\section*{Roughness as a source of perpendicular anisotropy}

A uniformly magnetised film with rough surfaces carries magnetic charges that a flat film lacks, and it carries its other charges at uneven heights. Both effects change the energy difference between in-plane and perpendicular magnetisation. The aim is the resulting anisotropy per unit area of surface, and its effect on the field that pulls the magnetisation out of the plane.

\subsection*{Model and conventions}

The film stands for Permalloy on oxidised silicon. The oxide below and the space above are nonmagnetic. The upper surface lies at $z=h(\mathbf r)$ and the lower one at $z=-t+g(\mathbf r)$, where $\mathbf r=(x,y)$ and both $h$ and $g$ have zero mean, so that $t$ is the mean thickness. The premises are:
\begin{itemize}
\item the magnetisation has magnitude $M_s$ and one direction throughout the film;
\item slopes are small, and heights are small compared with $t$, so energies are kept to second order in $h$ and $g$;
\item each surface is statistically isotropic in the plane;
\item the two surfaces are uncorrelated: the average of $h(\mathbf r_0)\,g(\mathbf r_0+\mathbf r)$ over $\mathbf r_0$ is zero for every $\mathbf r$;
\item the lateral size tends to infinity.
\end{itemize}
Heights are expanded as
\begin{equation}
h(\mathbf r)=\sum_{\mathbf k}h_{\mathbf k}e^{i\mathbf k\cdot\mathbf r},\qquad
\langle h^2\rangle=\sum_{\mathbf k}|h_{\mathbf k}|^2,\qquad
S=\sum_{\mathbf k}k\,|h_{\mathbf k}|^2,
\end{equation}
with $k=|\mathbf k|$. The quantity $S$ is a length. Angle brackets denote an average over the plane.

Let $e_\parallel$ and $e_\perp$ be the magnetostatic energies per unit area for in-plane and perpendicular magnetisation. The roughness anisotropy $K_s$ is the contribution of one surface to $e_\parallel-e_\perp$. A positive $K_s$ favours the perpendicular direction. With both surfaces included,
\begin{equation}
e_\parallel-e_\perp=-\tfrac12\mu_0M_s^2t+K_{\rm tot},\qquad K_{\rm tot}=K_s^{\rm upper}+K_s^{\rm lower}.
\end{equation}

The numerical example uses an assumed magnetisation $M_s$ of 800 kA/m and an assumed thickness of 20 nm. The assumed root-mean-square heights are 1 nm for the upper surface and 0.4 nm for the lower one. Both surfaces have the assumed height correlation
\begin{equation}
\langle h(\mathbf r_0)h(\mathbf r_0+\mathbf r)\rangle=\sigma^2e^{-r^2/\xi^2}
\end{equation}
with their own $\sigma$ and a common assumed length $\xi$ of 20 nm. The Fourier transform of this correlation is $\pi\sigma^2\xi^2e^{-k^2\xi^2/4}$. Replacing the sum over $\mathbf k$ by an integral with weight $k\,dk/(2\pi)$ gives
\begin{equation}
S=\frac{\sigma^2\xi^2}{2}\int_0^\infty k^2e^{-k^2\xi^2/4}\,dk=\frac{\sqrt\pi\,\sigma^2}{\xi}.
\end{equation}
The same integral with $k^3$ in place of $k^2$ gives the mean square slope $4\sigma^2/\xi^2$. The upper surface therefore has a root-mean-square slope of 0.100.

\subsection*{A wrong attempt}

\textbf{The argument in this section is wrong, and so is its result.}

\textbf{Step 1.} Magnetise the film along $x$. The charge per unit of projected area on the upper surface is
\begin{equation}
\rho(\mathbf r)=-M_s\,\partial_xh,\qquad |\rho_{\mathbf k}|^2=M_s^2k_x^2|h_{\mathbf k}|^2 .
\end{equation}
The charge is already of first order, so to second order in the energy it can be placed on the mean plane.

\textbf{Step 2.} A charge wave of wavevector $\mathbf k$ on a plane has the potential $\rho_{\mathbf k}e^{-k|z|}/(2k)$, since this solves Laplace's equation off the plane and gives the required jump $\rho_{\mathbf k}$ in the normal field. The energy per unit area is half of $\mu_0$ times charge times potential:
\begin{equation}
\Delta e_x=\frac{\mu_0}{2}\sum_{\mathbf k}\frac{|\rho_{\mathbf k}|^2}{2k}
=\frac{\mu_0M_s^2}{4}\sum_{\mathbf k}\frac{k_x^2}{k}|h_{\mathbf k}|^2 .
\end{equation}

\textbf{Step 3.} For isotropic roughness, $k_x^2$ averages to $k^2/2$ over the directions of $\mathbf k$. Hence
\begin{equation}
\Delta e_\parallel=\tfrac18\mu_0M_s^2S .
\end{equation}

\textbf{Step 4.} Magnetise the film along $z$. The charge on a surface element $dA'$ with normal $\mathbf n$ is $M_sn_z\,dA'$, and $n_z\,dA'$ is the projected area. The charge per unit of projected area is thus $M_s$, whatever the shape of the surface. The charges are those of the flat film, so $\Delta e_\perp=0$.

\textbf{Step 5.} Subtraction gives the wrong result
\begin{equation}
K_s^{\rm wrong}=\tfrac18\mu_0M_s^2S .
\end{equation}
For the model film, the two surfaces together give a wrong $K_{\rm tot}$ of 0.0103 mJ/m$^2$.

\subsection*{The symptom: a broken sum rule}

The energies of a uniformly magnetised body along three perpendicular axes obey a sum rule. For a body of volume $V$ define
\begin{equation}
G(\mathbf R)=\int_V\frac{d^3R'}{4\pi|\mathbf R-\mathbf R'|},\qquad \nabla^2G=-1\ \text{ inside the body.}
\end{equation}
With the magnetisation along axis $i$, the magnetic potential is $-M_s\partial_iG$. The field component along the magnetisation is therefore $H_i=M_s\partial_i^2G$, and the energy is
\begin{equation}
E_i=-\frac{\mu_0M_s}{2}\int_VH_i\,d^3R=-\frac{\mu_0M_s^2}{2}\int_V\partial_i^2G\,d^3R .
\end{equation}
Adding the three axes produces the Laplacian of $G$:
\begin{equation}
E_x+E_y+E_z=\tfrac12\mu_0M_s^2V .
\end{equation}

The right-hand side depends on volume and not on shape. For a film of side $L$, the charges on the outer edges have an energy that grows as $t^2L\ln(L/t)$. Divided by the area $L^2$, this vanishes as $L\to\infty$. Per unit area the rule then reads
\begin{equation}
e_x+e_y+e_z=\tfrac12\mu_0M_s^2t .
\end{equation}

Roughness of zero mean leaves $t$ unchanged. The three energy changes must therefore add to zero:
\begin{equation}
\Delta e_x+\Delta e_y+\Delta e_z=0 .
\end{equation}
The wrong attempt has $\Delta e_x=\Delta e_y=\mu_0M_s^2S/8$ and $\Delta e_z=0$. Its sum is $\mu_0M_s^2S/4$, which is positive for any rough surface. At least one of the three energies is wrong.

\subsection*{The faulty line}

The fault is the last sentence of Step 4: ``The charges are those of the flat film, so $\Delta e_\perp=0$.''

The projected charge density is indeed $M_s$. The energy, however, depends on the distances between charges as well as on their amounts. Two charge elements on the upper surface with lateral separation $r$ and height difference $\Delta$ are a distance $\sqrt{r^2+\Delta^2}$ apart. This is larger than $r$ whenever $\Delta\neq0$. The elements have the same sign and repel, so moving them apart lowers their energy. The perpendicular state gains from roughness, and Step 4 sets this gain to zero.

\subsection*{The mended derivation}

Steps 1 to 3 stand. The perpendicular state needs the self-energy of each charged surface and the interaction between the two surfaces.

\textbf{Self-energy of the upper surface.} Write $\Delta=h(\mathbf r_0+\mathbf r)-h(\mathbf r_0)$. Relative to a flat sheet with the same charge density, the energy per unit area changes by
\begin{equation}
\Delta e_\perp=\frac{\mu_0M_s^2}{2}\int\frac{d^2r}{4\pi}
\left\langle\frac1{\sqrt{r^2+\Delta^2}}-\frac1r\right\rangle .
\end{equation}
For small slopes $|\Delta|/r$ is small at every separation, and the bracket becomes $-\Delta^2/(2r^3)$ to second order:
\begin{equation}
\Delta e_\perp=-\frac{\mu_0M_s^2}{16\pi}\int d^2r\,\frac{\langle\Delta^2\rangle}{r^3}.
\end{equation}
The Fourier expansion gives
\begin{equation}
\langle\Delta^2\rangle=2\sum_{\mathbf k}|h_{\mathbf k}|^2\left(1-\cos\mathbf k\cdot\mathbf r\right).
\end{equation}

The remaining integral is done in polar coordinates, with $\varphi$ the angle between $\mathbf k$ and $\mathbf r$. The radial part follows from $\int_0^\infty(1-\cos s)\,s^{-2}ds=\pi/2$:
\begin{equation}
\int d^2r\,\frac{1-\cos\mathbf k\cdot\mathbf r}{r^3}
=\int_0^{2\pi}d\varphi\,\frac{\pi}{2}\,k|\cos\varphi|=2\pi k .
\end{equation}
Insertion yields
\begin{equation}
\Delta e_\perp=-\frac{\mu_0M_s^2}{16\pi}\,2\,(2\pi)\sum_{\mathbf k}k|h_{\mathbf k}|^2
=-\tfrac14\mu_0M_s^2S .
\end{equation}
This step did not use isotropy. The lower surface has charge density $-M_s$, which enters squared, so its self-energy has the same form with $g$ in place of $h$.

\textbf{Interaction between the surfaces.} The vertical distance between an upper and a lower element is $t+\delta$ with $\delta=h(\mathbf r_0)-g(\mathbf r_0+\mathbf r)$. The first-order term vanishes because $\langle\delta\rangle=0$. For uncorrelated surfaces $\langle\delta^2\rangle=\langle h^2\rangle+\langle g^2\rangle$, which does not depend on $\mathbf r$. The second-order term is then proportional to
\begin{equation}
\frac{d^2}{dt^2}\int_{r<\Lambda}\frac{d^2r}{\sqrt{r^2+t^2}}
=2\pi\frac{d^2}{dt^2}\left(\sqrt{\Lambda^2+t^2}-t\right)
=\frac{2\pi\Lambda^2}{(\Lambda^2+t^2)^{3/2}},
\end{equation}
which tends to zero as $\Lambda\to\infty$. In the in-plane state, the interaction contains the product of one slope from each surface, and its average vanishes for uncorrelated surfaces. The contributions of the two surfaces therefore add.

\textbf{Result.} The in-plane energy rises and the perpendicular energy falls, so the two parts add in the difference:
\begin{equation}
K_s=\Delta e_\parallel-\Delta e_\perp
=\left(\tfrac18+\tfrac14\right)\mu_0M_s^2S
=\tfrac38\,\mu_0M_s^2\sum_{\mathbf k}k\,|h_{\mathbf k}|^2 .
\end{equation}
The sum rule is now satisfied, since $\tfrac18+\tfrac18-\tfrac14=0$. The wrong attempt found one third of $K_s$.

\subsection*{A check on parallel grooves}

Take $h=a\cos qx$, which has two Fourier coefficients of magnitude $a/2$ and $S=qa^2/2$. This surface is not isotropic, so Step 2 is used before the directional average. The energy changes are
\begin{equation}
\Delta e_x=\tfrac18\mu_0M_s^2qa^2,\qquad
\Delta e_y=0,\qquad
\Delta e_z=-\tfrac18\mu_0M_s^2qa^2 .
\end{equation}
They add to zero, as required. Magnetisation along the grooves creates no charge on them, while magnetisation across them does. The grooves therefore also favour $y$ over $x$ within the plane.

Averaging the in-plane energy over the two axes gives $\mu_0M_s^2qa^2/16$. Its difference from $\Delta e_z$ is $3\mu_0M_s^2qa^2/16$, which equals $\tfrac38\mu_0M_s^2S$. An isotropic surface is a superposition of such grooves in all directions, and the energies add because they are sums over separate $\mathbf k$.

\subsection*{Size of the error in the model film}

For the Gaussian height correlation, the two surfaces give
\begin{equation}
K_{\rm tot}=\frac{3\sqrt\pi}{8}\,\mu_0M_s^2\,\frac{\sigma_{\rm u}^2+\sigma_{\rm l}^2}{\xi},
\end{equation}
where u and l denote the upper and lower surface. To turn this into a field, let the magnetisation make an angle $\theta$ with the film normal and apply a flux density $B$ along the normal, $B$ being $\mu_0$ times the applied field. Magnetostatic energy is quadratic in the magnetisation, and rotational symmetry about $z$ removes mixed terms. With no other anisotropy,
\begin{equation}
e(\theta)=e_\parallel+D\cos^2\theta-M_stB\cos\theta,\qquad
D=e_\perp-e_\parallel=\tfrac12\mu_0M_s^2t-K_{\rm tot}.
\end{equation}
For $D>0$ the minimum lies at $\cos\theta=M_stB/(2D)$ until this ratio reaches 1. The film is then saturated along its normal, at
\begin{equation}
B_{\rm sat}=\frac{2D}{M_st}=\mu_0M_s-\frac{2K_{\rm tot}}{M_st}.
\end{equation}
Roughness lowers the saturation field by $2K_{\rm tot}/(M_st)$. The table compares the two versions for the model film.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong & Mended\\
\hline
$K_{\rm tot}$ (mJ/m$^2$) & 0.0103 & 0.0310\\
Lowering of $B_{\rm sat}$ (mT) & 1.29 & 3.88\\
$B_{\rm sat}$ (mT) & 1004.0 & 1001.4\\
\hline
\end{tabular}
\end{center}

The slip omits 0.0207 mJ/m$^2$ of anisotropy, two thirds of the total. It places the saturation field too high by 2.58 mT.

The error carries over to a roughness specification. Suppose that roughness may lower $B_{\rm sat}$ by at most 2 mT, with the lower surface and $\xi$ fixed. Solving for the upper surface gives
\begin{equation}
\sigma_{\rm u,max}=\sqrt{\frac{4B_{\rm max}\,t\,\xi}{3\sqrt\pi\,\mu_0M_s}-\sigma_{\rm l}^2}\,,
\end{equation}
where $B_{\rm max}$ is the permitted lowering. The limit is 0.662 nm. The wrong coefficient removes the factor 3 from the denominator and gives 1.28 nm. The model film, with an upper roughness of 1 nm, passes the wrong specification and fails the mended one.

The mended curve crosses the permitted lowering of 2 mT at a smaller upper roughness than the wrong curve, and between the two crossings lie the films that only the wrong specification accepts. Plotted is the lowering of $B_{\rm sat}$ against $\sigma_{\rm u}$, with $M_s$ = 800 kA/m, $t$ = 20 nm, $\sigma_{\rm l}$ = 0.4 nm and $\xi$ = 20 nm held fixed.

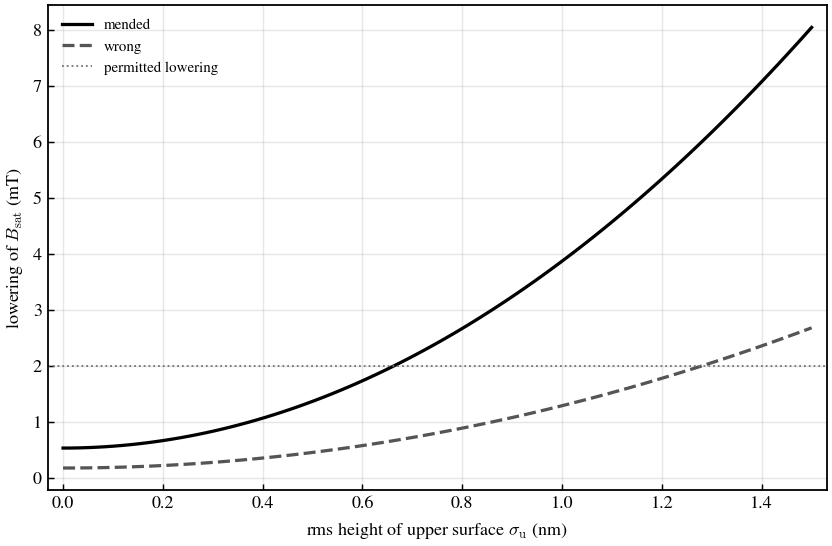

\subsection*{Evaluating a height map}

The result can be applied to a measured height map in four steps, under the premises listed at the start:
\begin{enumerate}
\item Subtract the mean height, so that $h_{\mathbf 0}=0$.
\item Compute the Fourier coefficients with the normalisation $\sum_{\mathbf k}|h_{\mathbf k}|^2=\langle h^2\rangle$.
\item Weight each $|h_{\mathbf k}|^2$ by $k$, with $k$ equal to $2\pi$ divided by the wavelength, and add to obtain $S$.
\item Multiply by $\tfrac38\mu_0M_s^2$, and add the values for the two surfaces.
\end{enumerate}
The root-mean-square height alone does not fix $K_s$. At equal height, halving all lateral wavelengths doubles $S$ and thus doubles $K_s$. At fixed wavelengths, doubling all heights multiplies $K_s$ by 4.

Before subtracting the energies of two magnetisation directions, add the roughness-induced changes for all three axes. A sum other than zero shows that at least one of the three changes is wrong. Here the in-plane changes are right, and the rule supplies the missing perpendicular one: $\Delta e_z=-(\Delta e_x+\Delta e_y)=-\tfrac14\mu_0M_s^2S$.